Appendix: The thick-substrate assumption in the stress caused by hydrogen loss

Hydrogenated amorphous silicon that is dehydrogenated before laser crystallisation would shrink if it were free. A substrate that holds its lateral size puts it in tension. The usual expression for this tension treats the substrate as infinitely thick. Here that assumption is dropped, and the first correction is derived for a plate of finite thickness.

**Premises and the thick-substrate result**

The film loses N hydrogen atoms per unit film volume, and each loss would shrink the free film isotropically by a volume v. Film and substrate are homogeneous, isotropic and linearly elastic, with small strains. The top face is free of traction, and the region considered lies far from the edges. Stress is counted from the state before the loss, at the same temperature, and tension is positive.

The free film shrinks by the volume fraction Nv, hence to first order by the linear fraction

s = Nv/3.

With equal in-plane stresses σ and no stress normal to the film, Hooke's law gives an in-plane elastic strain σ(1 − ν)/Y, where Y is the Young modulus and ν the Poisson ratio of the film after the loss. The biaxial modulus is therefore M = Y/(1 − ν).

The assumption enters at the next step. If the substrate neither contracts nor bends, the film keeps its lateral size, and its elastic strain equals the whole of s. The stress gained is

σ₀ = Ms = YNv/[3(1 − ν)].

**A substrate of finite thickness**

Let the film have thickness h, and the substrate thickness H and biaxial modulus Mₛ. The plate is initially flat, carries no external load and bends with a deflection small compared with H. Measure z from the substrate mid-plane towards the film. The in-plane strain of the bonded pair is

e(z) = e₀ + κz.

The stress is Mₛe(z) in the substrate and M[s + e(z)] in the film. The mean film stress σ is the value at the film's mid-plane, z = (H + h)/2:

σ = M[s + e₀ + κ(H + h)/2].

Zero net force requires MₛHe₀ + hσ = 0, so

e₀ = −σh/(MₛH).

Zero net moment about z = 0 requires

MₛκH³/12 + Mκh³/12 + σh(H + h)/2 = 0,

so

κ = −6σh(H + h)/(MₛH³ + Mh³).

The negative sign means that the film side becomes concave. Insert e₀ and κ into the mean stress and write r = M/Mₛ and t = h/H:

σ = σ₀ / [1 + rt + 3rt(1 + t)²/(1 + rt³)].

For t → 0 at fixed r this returns σ₀. To first order in t,

σ ≈ σ₀(1 − 4rt) = σ₀[1 − 4Mh/(MₛH)].

Contraction of the substrate supplies rt of the reduction, and bending supplies 3rt. If the plate is held flat but may still contract, κ = 0 and the first-order reduction is rt. The stress difference across the film, Mκh, is −6rt²σ₀ to leading order. It is of second order in t, so the mean stress suffices for the first correction.

The expansion to first order in t is compared with the full expression in the plot of σ/σ₀ against t, at a fixed, assumed modulus ratio r = 1.83. The straight line is tangent to the full curve at t = 0 and falls below it as t grows, so it overstates the loss of stress in thicker films. The curve for a plate held flat, σ/σ₀ = 1/(1 + rt), lies above both because only contraction relieves the film.

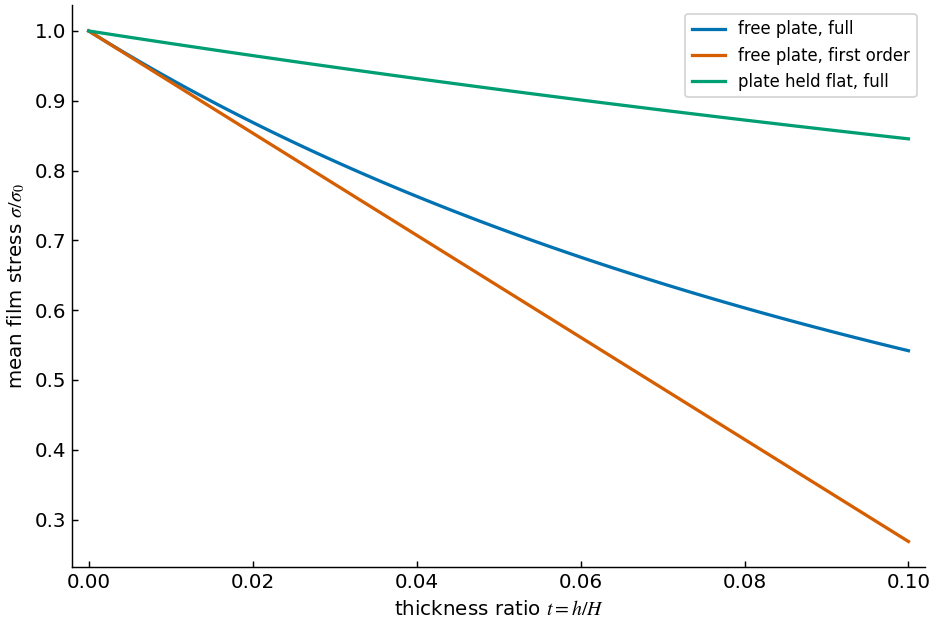

The relative correction contains neither N nor v. Within this linear model, at fixed moduli and thicknesses, a larger Nv raises the stress but leaves the fractional effect of the substrate unchanged.

**Size for a film on a glass plate**

Take a film of 50 nm on a circular glass plate of thickness 0.5 mm and radius 50 mm. The material parameters are assumed, so the results belong to the model:

- film: Y = 120 GPa, ν = 0.25
- glass: Young modulus 70 GPa, Poisson ratio 0.2
- hydrogen loss: N = 5 × 10²¹ cm⁻³, v = 3 Å³

These give s = 0.00500 and σ₀ = 800 MPa. With r = 1.83 and t = 1.00 × 10⁻⁴, the first correction is

4rt = 7.31 × 10⁻⁴, or 0.0731 %.

It lowers the tensile stress by 0.585 MPa. If the plate is held flat, the reduction is 0.146 MPa. The full expression for the free plate gives a fractional reduction of 7.31 × 10⁻⁴, which agrees with 4rt to within one part in a thousand.

The premise of small deflection can be checked with the leading curvature, |κ| ≈ 6σ₀h/(MₛH²). The bow between centre and rim is |κ|a²/2 for plate radius a, here 13.7 µm. This is less than a tenth of the plate thickness.

The small-strain premise sets a larger limit on the accuracy of σ₀. The free linear shrinkage is

1 − (1 − Nv)^(1/3) = (Nv/3)(1 + Nv/3 + …),

so its second term is a relative change of 0.00500, larger than 4rt. For this model plate, replacing the thick substrate by the real thickness changes the stress by less than this one finite-strain term does.